## Sizing a partial void from resistance and noise

**Problem.** An Al(Cu) line of length $L=$ 100 µm and uniform cross-section $A_0$ develops one edge void through its full thickness. Along an unknown length $l$ the void leaves an unknown area fraction $a<1$. The readings below were made up for this exercise and rounded as data are. The noise is the spectral density $S_R$ of the resistance, taken at the same frequency and temperature before and after voiding. The errors are independent standard uncertainties. Find $a$ and $l$ with their uncertainties, taking $L$ as free of error.

| Reading | Before | After | Uncertainty of each |
|---|---|---|---|
| Resistance (Ω) | 12.000 | 12.362 | 0.002 |
| $S_R$ (Ω²/Hz) | 1.000 × 10⁻¹³ | 1.213 × 10⁻¹³ | 10⁻¹⁵ |

**Model.** Assume that the current density is uniform over each cross-section $A(x)$, and that the mean resistivity $\rho$ is the same throughout the metal and unchanged by voiding. Then

$$R=\rho\int_0^L\frac{dx}{A}.$$

A slice of thickness $dx$ has conductance $\int dA'/(\rho_{\rm loc}\,dx)$, where $dA'$ is an element of its cross-section and $\rho_{\rm loc}=\rho+\delta\rho$. To first order in $\delta\rho$, summing the slices gives

$$\delta R=\int\frac{\delta\rho}{A^2}\,dV .$$

Let the local noise be uncorrelated in space, with cross-spectral density $K(f)\,\delta^3(\mathbf r-\mathbf r')$ and the same $K$ throughout the metal, before and after voiding. Since $dV$ integrates to $A\,dx$ over a slice,

$$S_R=K\int\frac{dV}{A^4}=K\int_0^L\frac{dx}{A^3}.$$

Write $\lambda=l/L$ and $u=1/a$. The fractional increases of resistance and noise are

$$x=\frac{R}{R_0}-1=\lambda(u-1),\qquad y=\frac{S_R}{S_{R,0}}-1=\lambda(u^3-1),$$

where the subscript 0 marks the line before voiding.

**Inversion.** Division removes $\lambda$:

$$q=\frac yx=1+u+u^2 .$$

The positive root gives

$$u=\frac{-1+\sqrt{4q-3}}2,\qquad a=\frac1u,\qquad l=\frac{Lx}{u-1}.$$

The readings give $x=$ 0.0302, $y=$ 0.213 and $q=$ 7.06. Hence $a=$ 0.497 and $l=$ 2.98 µm.

**Errors.** Differentiating $x$ and $y$ and solving for the changes in $u$ and $\lambda$ gives

$$\delta u=\frac{\delta y-q\,\delta x}{x(2u+1)},\qquad
\delta\lambda=\frac{3u^2\,\delta x-\delta y}{(u-1)^2(2u+1)} .$$

The ratios carry the uncertainties

$$\sigma_x=\frac{R}{R_0}\sqrt{\frac{\sigma_R^2}{R^2}+\frac{\sigma_R^2}{R_0^2}},\qquad
\sigma_y=\frac{S_R}{S_{R,0}}\sqrt{\frac{\sigma_S^2}{S_R^2}+\frac{\sigma_S^2}{S_{R,0}^2}} .$$

Because $\delta a=-a^2\delta u$ and $\delta l=L\,\delta\lambda$, first-order propagation yields

$$\sigma_a=\frac{a^2\sqrt{\sigma_y^2+q^2\sigma_x^2}}{x(2u+1)},\qquad
\sigma_l=\frac{L\sqrt{\sigma_y^2+9u^4\sigma_x^2}}{(u-1)^2(2u+1)} .$$

Here $\sigma_x=$ 2.4 × 10⁻⁴ and $\sigma_y=$ 0.016. Since $\sigma_y$ exceeds both $q\sigma_x$ and $3u^2\sigma_x$, the noise readings contribute the larger part of both variances. An overestimate of $y$ lowers both $a$ and $l$: the inferred void is deeper and shorter.

Which voids fit each reading, and how far does an error in the noise move the solution they share? The curves show the length $l$ that each reading requires at a given $a$, for $L=$ 100 µm, $x=$ 0.0302 and $y=$ 0.213, with the noise curve repeated for $y\pm\sigma_y$. The resistance alone allows a deep short void or a shallow long one; the steeper noise curve selects the crossing, which slides down the resistance curve when $y$ is raised and up when it is lowered.

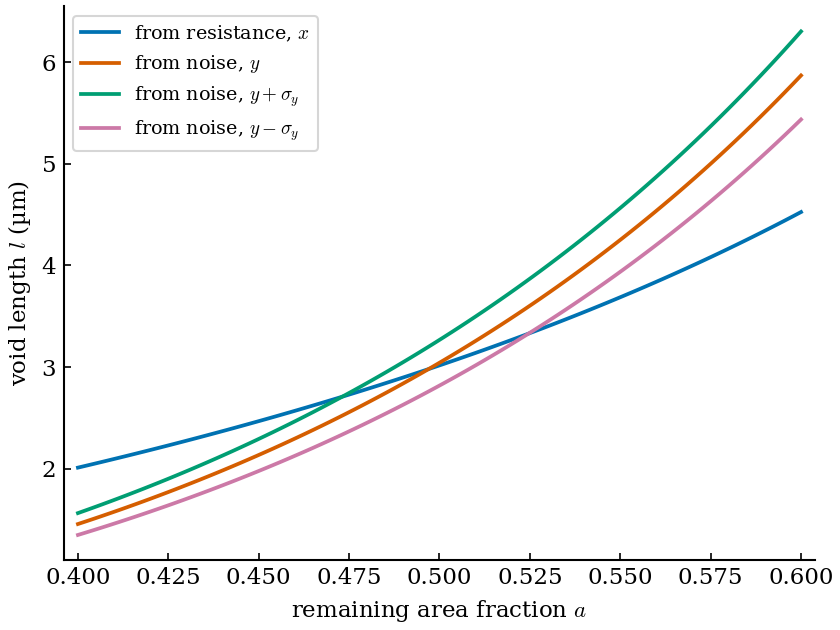

**Result.**

- Remaining area fraction: $a=$ 0.497 ± 0.026
- Void length: $l=$ 2.98 ± 0.31 µm

The void covers a fraction $1-a=$ 0.503 of the width, and one half lies within one standard uncertainty of this value.